## Oxynitride composition from the oxidant-to-ammonia ratio

A silicon oxynitride film is written $\mathrm{SiO}_x\mathrm{N}_y$, with $x$ oxygen atoms and $y$ nitrogen atoms per silicon atom. Two relations fix the two unknowns. The first is a valence balance in the solid. The second is the ratio at which the surface takes up oxygen and nitrogen, which the gas composition controls. Both follow below from a surface model for silane, nitrous oxide and ammonia.

### Premises and conventions

1. Silicon has valence 4, oxygen 2 and nitrogen 3. In the finished film every silicon bond goes to oxygen or nitrogen, and every oxygen or nitrogen bond goes to silicon. The film therefore contains no Si–Si, N–O, O–O or hydrogen bonds and no dangling bonds.
2. Silane delivers silicon to the surface at a constant net flux $J$ (atoms per area and time). A silicon valence counts as *open* until it is bonded to oxygen or nitrogen, so a valence that still carries hydrogen is open. The areal density of open valences is $n$.
3. Each incorporated oxygen atom comes from one $\mathrm{N_2O}$ molecule, whose nitrogen leaves as $\mathrm{N_2}$. Each incorporated nitrogen atom comes from one $\mathrm{NH_3}$ molecule. Hydrogen leaves as $\mathrm{H_2}$.
4. The first bond of an oxygen or nitrogen atom to an open valence sets its rate of incorporation. The remaining bonds to silicon are treated as forming at once. The rates are of first order in the partial pressure and in $n$:

$$r_\mathrm{O}=k_\mathrm{O}P_\mathrm{ox}\,n,\qquad r_\mathrm{N}=k_\mathrm{N}P_{\mathrm{NH_3}}\,n .$$

5. $P_\mathrm{ox}$ and $P_{\mathrm{NH_3}}$ are the partial pressures of nitrous oxide and ammonia at the growing surface. Incorporated atoms stay in the film.

The relative incorporation efficiency is defined per atom and per unit pressure:

$$s=\frac{k_\mathrm{O}}{k_\mathrm{N}} .$$

It is dimensionless. A value $s>1$ means that, at equal partial pressures, more oxygen than nitrogen is incorporated.

### Why the element balance does not suffice

With premise 3 the overall reaction is

$$\mathrm{SiH_4}+x\,\mathrm{N_2O}+y\,\mathrm{NH_3}\;\longrightarrow\;\mathrm{SiO}_x\mathrm{N}_y+x\,\mathrm{N_2}+\left(2+\tfrac{3y}{2}\right)\mathrm{H_2}.$$

Silicon and oxygen balance by inspection. Nitrogen gives $2x+y$ on both sides, and hydrogen gives $4+3y$ on both sides. The equation balances for any $x$ and $y$, so conservation of elements leaves the composition open. The missing information is the bonding in the solid and the competition at the surface.

### The valence balance

Count the Si–O and Si–N bonds in a piece of film that contains $N_\mathrm{Si}$ silicon atoms. Counted from the silicon side, their number is $4N_\mathrm{Si}$, because each silicon atom has four such bonds. Counted from the other side, it is $2xN_\mathrm{Si}+3yN_\mathrm{Si}$, because each oxygen atom has two bonds to silicon and each nitrogen atom has three. The two counts refer to the same bonds, hence

$$2x+3y=4. \tag{1}$$

The end members follow directly. For $y=0$ the film has $x=2$, which is $\mathrm{SiO_2}$. For $x=0$ it has $y=\tfrac43$, which is $\mathrm{Si_3N_4}$.

### The incorporated ratio

The ratio of oxygen to nitrogen entering the film is

$$\rho=\frac{r_\mathrm{O}}{r_\mathrm{N}}
=\frac{k_\mathrm{O}P_\mathrm{ox}\,n}{k_\mathrm{N}P_{\mathrm{NH_3}}\,n}
=s\,\frac{P_\mathrm{ox}}{P_{\mathrm{NH_3}}}. \tag{2}$$

The density $n$ cancels because both species compete for the same open valences with the same order. At constant pressures and temperature, $\rho$ is constant in time, and the atoms accumulated in the film stand in the same ratio:

$$\frac{x}{y}=\rho. \tag{3}$$

### Solving for the composition

Equation (3) gives $x=\rho y$. Insertion into equation (1) gives

$$2\rho y+3y=(2\rho+3)\,y=4 .$$

Since $\rho\ge 0$, the bracket is positive and may be divided out:

$$\boxed{\,x=\frac{4\rho}{2\rho+3},\qquad y=\frac{4}{2\rho+3},\qquad \rho=s\,\frac{P_\mathrm{ox}}{P_{\mathrm{NH_3}}}\,} \tag{4}$$

For $\rho\to0$ the result goes to $x=0$, $y=\tfrac43$. For $\rho\to\infty$ it goes to $x=2$, $y=0$. These are the two end members found from the valence balance.

### How the growing surface reaches valence saturation

Equation (1) was imposed on the finished film. The surface model shows how growth brings it about. Each arriving silicon atom opens four valences, each oxygen atom closes two, and each nitrogen atom closes three. Therefore

$$\frac{dn}{dt}=4J-2r_\mathrm{O}-3r_\mathrm{N}=4J-\lambda n,
\qquad \lambda=2k_\mathrm{O}P_\mathrm{ox}+3k_\mathrm{N}P_{\mathrm{NH_3}} . \tag{5}$$

For a surface that starts with $n(0)=0$, the solution is

$$n(t)=n_s\left(1-e^{-\lambda t}\right),\qquad n_s=\frac{4J}{\lambda}. \tag{6}$$

Differentiation confirms it: the left side of equation (5) becomes $\lambda n_s e^{-\lambda t}=4Je^{-\lambda t}$, and the right side becomes $4J-4J(1-e^{-\lambda t})$, which is the same.

In the stationary state $n=n_s$, the number of oxygen atoms incorporated per silicon atom is

$$\frac{r_\mathrm{O}}{J}=\frac{4k_\mathrm{O}P_\mathrm{ox}}{2k_\mathrm{O}P_\mathrm{ox}+3k_\mathrm{N}P_{\mathrm{NH_3}}}
=\frac{4\rho}{2\rho+3}.$$

The last step divides numerator and denominator by $k_\mathrm{N}P_{\mathrm{NH_3}}$. This is the value of $x$ in equation (4), obtained from the rates. The silicon flux $J$ has cancelled: within the model, a larger silane supply raises $n_s$ and the growth rate but leaves the composition unchanged.

The initial transient leaves a small deficit in the average over the whole deposit, including its surface layer. The average oxygen content after time $t$ is

$$\bar x=\frac{1}{Jt}\int_0^t k_\mathrm{O}P_\mathrm{ox}\,n(t')\,dt'
=x\left[1-\frac{1-e^{-\lambda t}}{\lambda t}\right]. \tag{7}$$

The same bracket multiplies $y$, since $r_\mathrm{N}$ is proportional to $n$ as well. The average ratio of oxygen to nitrogen thus equals $\rho$ from the start, while the sum of closed valences approaches four per silicon atom as $\lambda t$ grows. With $N=Jt$ silicon atoms deposited per area, equation (6) gives

$$\lambda t=\frac{4N}{n_s}. \tag{8}$$

The deficit is therefore governed by the number of open surface valences compared with all silicon valences deposited.

### Inversion for a target composition

From equation (4),

$$2-x=\frac{2(2\rho+3)-4\rho}{2\rho+3}=\frac{6}{2\rho+3}.$$

Division of $x$ by this expression gives

$$\frac{x}{2-x}=\frac{2\rho}{3}. \tag{9}$$

The left side has a direct meaning. Of the four bonds of a silicon atom, $2x$ go to oxygen on average, so the oxygen share of the bonds is $x/2$ and the nitrogen share is $1-x/2$. Equation (9) states that the ratio of these shares is proportional to the pressure ratio, with the factor $\tfrac23$ reflecting the two valences of oxygen against the three of nitrogen.

Solving for the pressures gives the setting required for a target $x$ with $0\le x<2$:

$$\frac{P_\mathrm{ox}}{P_{\mathrm{NH_3}}}=\frac{3x}{2s\,(2-x)} . \tag{10}$$

Read in the other direction, equation (10) yields $s$ from one film of known composition grown at known surface partial pressures.

### Sensitivity of the composition

The derivative of $x$ with respect to $\ln\rho$ is

$$\frac{dx}{d\ln\rho}=\rho\,\frac{4(2\rho+3)-8\rho}{(2\rho+3)^2}
=\frac{12\rho}{(2\rho+3)^2}=x\left(1-\frac{x}{2}\right). \tag{11}$$

The last form follows from $1-x/2=3/(2\rho+3)$. Equation (1) requires $2\,dx+3\,dy=0$, so $dy/d\ln\rho=-\tfrac23\,x(1-x/2)$.

As a function of $x$, the expression $x-x^2/2$ has zero slope at $x=1$ and a negative second derivative. The composition is therefore most sensitive at $x=1$, $y=\tfrac23$, which corresponds to $\rho=\tfrac32$. The derivative there is $\tfrac12$. It vanishes at both end members.

**Temperature.** Let both rate constants follow the Arrhenius law with temperature-independent prefactors and activation energies $E_\mathrm{O}$ and $E_\mathrm{N}$ per molecule. With $\Delta E=E_\mathrm{O}-E_\mathrm{N}$, the ratio of the rate constants obeys

$$s(T)=s(T_0)\exp\!\left[-\frac{\Delta E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\qquad \frac{d\ln s}{dT}=\frac{\Delta E}{k_BT^2}. \tag{12}$$

At fixed partial pressures $d\ln\rho=d\ln s$, and equation (11) gives

$$\frac{dx}{dT}=x\left(1-\frac{x}{2}\right)\frac{\Delta E}{k_BT^2}. \tag{13}$$

For $\Delta E>0$ a hotter surface gives a more oxygen-rich film.

**Depletion along the reactor.** Consider an isothermal plug-flow reactor in which deposition is the sole sink of both reactants and the surface partial pressures equal those in the gas stream. Let $F_\mathrm{ox}$ and $F_{\mathrm{NH_3}}$ be the molecular flow rates, and let $w$ be the deposition area per unit length. By premise 3, one molecule is consumed per incorporated atom:

$$\frac{dF_\mathrm{ox}}{dz}=-w\,k_\mathrm{O}P_\mathrm{ox}n,\qquad
\frac{dF_{\mathrm{NH_3}}}{dz}=-w\,k_\mathrm{N}P_{\mathrm{NH_3}}n .$$

In an ideal gas mixture the partial pressures at one position are in the ratio of the flow rates, $P_\mathrm{ox}/P_{\mathrm{NH_3}}=F_\mathrm{ox}/F_{\mathrm{NH_3}}$. Division of the two equations removes $w$ and $n$:

$$\frac{dF_\mathrm{ox}}{dF_{\mathrm{NH_3}}}=s\,\frac{F_\mathrm{ox}}{F_{\mathrm{NH_3}}}
\quad\Longrightarrow\quad
\frac{F_\mathrm{ox}}{F_\mathrm{ox}^{0}}=\left(\frac{F_{\mathrm{NH_3}}}{F_{\mathrm{NH_3}}^{0}}\right)^{s},$$

where the superscript 0 marks the inlet. If a fraction $c$ of the ammonia has been consumed, the local incorporated ratio is

$$\rho(c)=\rho_0\,(1-c)^{\,s-1}. \tag{14}$$

For $s>1$ the oxidant is depleted faster than ammonia, and the film becomes richer in nitrogen downstream. For $s=1$ both are depleted in proportion, and the composition stays uniform even though the growth rate may vary.

### Numerical illustration

Silane, nitrous oxide and ammonia react at 850 °C. At the inlet end of the deposition zone the surface partial pressures are $P_\mathrm{ox}=$ 20 Pa and $P_{\mathrm{NH_3}}=$ 60 Pa. The relative incorporation efficiency at this temperature is an assumed model parameter, $s=$ 2.4. The resulting compositions are those of the model.

Equation (2) gives $\rho=$ 0.800. Equation (4) then gives

$$x=0.696,\qquad y=0.870.$$

The valence sum $2x+3y$ equals 4, as equation (1) requires. The share of silicon bonds that go to oxygen is $x/2=$ 0.348.

To reach $x=1$ at the same ammonia pressure, equation (10) requires $P_\mathrm{ox}/P_{\mathrm{NH_3}}=$ 0.625, that is, a nitrous oxide pressure of 37.5 Pa.

The pressure ratio $P_\mathrm{ox}/P_{\mathrm{NH_3}}$ is the horizontal axis of the plot, which shows $x$ and $y$ from equation (4) at fixed $s=$ 2.4. With increasing ratio the film passes from nearly pure nitride to nearly pure oxide. On the logarithmic axis both curves are steepest at the marked ratio of 0.625, where $x=1$.

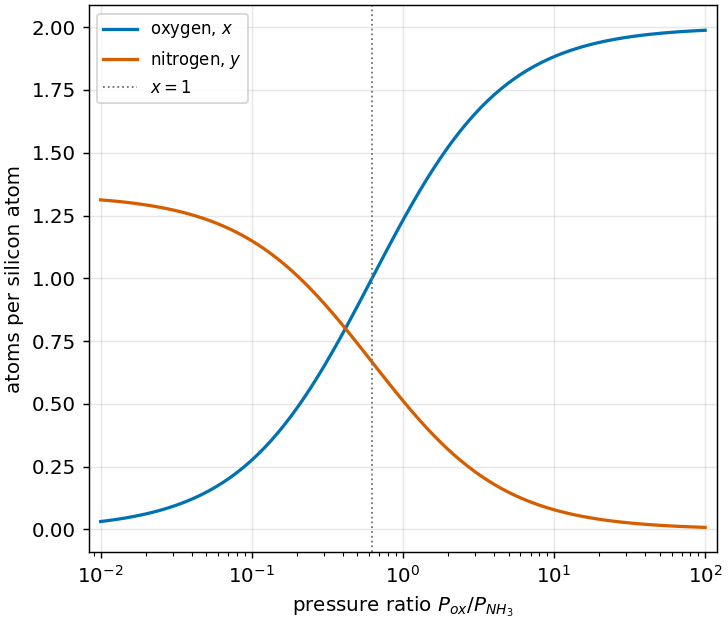

For the transient, take a deposit with 2 × 10¹⁷ silicon atoms per cm² and an assumed stationary density of open valences of 10¹⁵ per cm². Equations (7) and (8) give a relative deficit of 0.125 % in the average oxygen and nitrogen contents.

For a surface hotter by 5 K, with an assumed activation energy difference $\Delta E=$ 0.2 eV, equations (12) and (4) raise $x$ by 0.00416. The linear estimate from equation (13) is 0.00417.

Finally, let a fraction 0.05 of the ammonia be consumed between the inlet and the outlet of an isothermal plug-flow reactor. Equation (14) gives $\rho=$ 0.745 at the outlet, where the film has $x=$ 0.663 and $y=$ 0.891. The oxygen content per silicon atom thus falls by 0.0322 along the reactor, and the nitrogen content rises by 0.0215.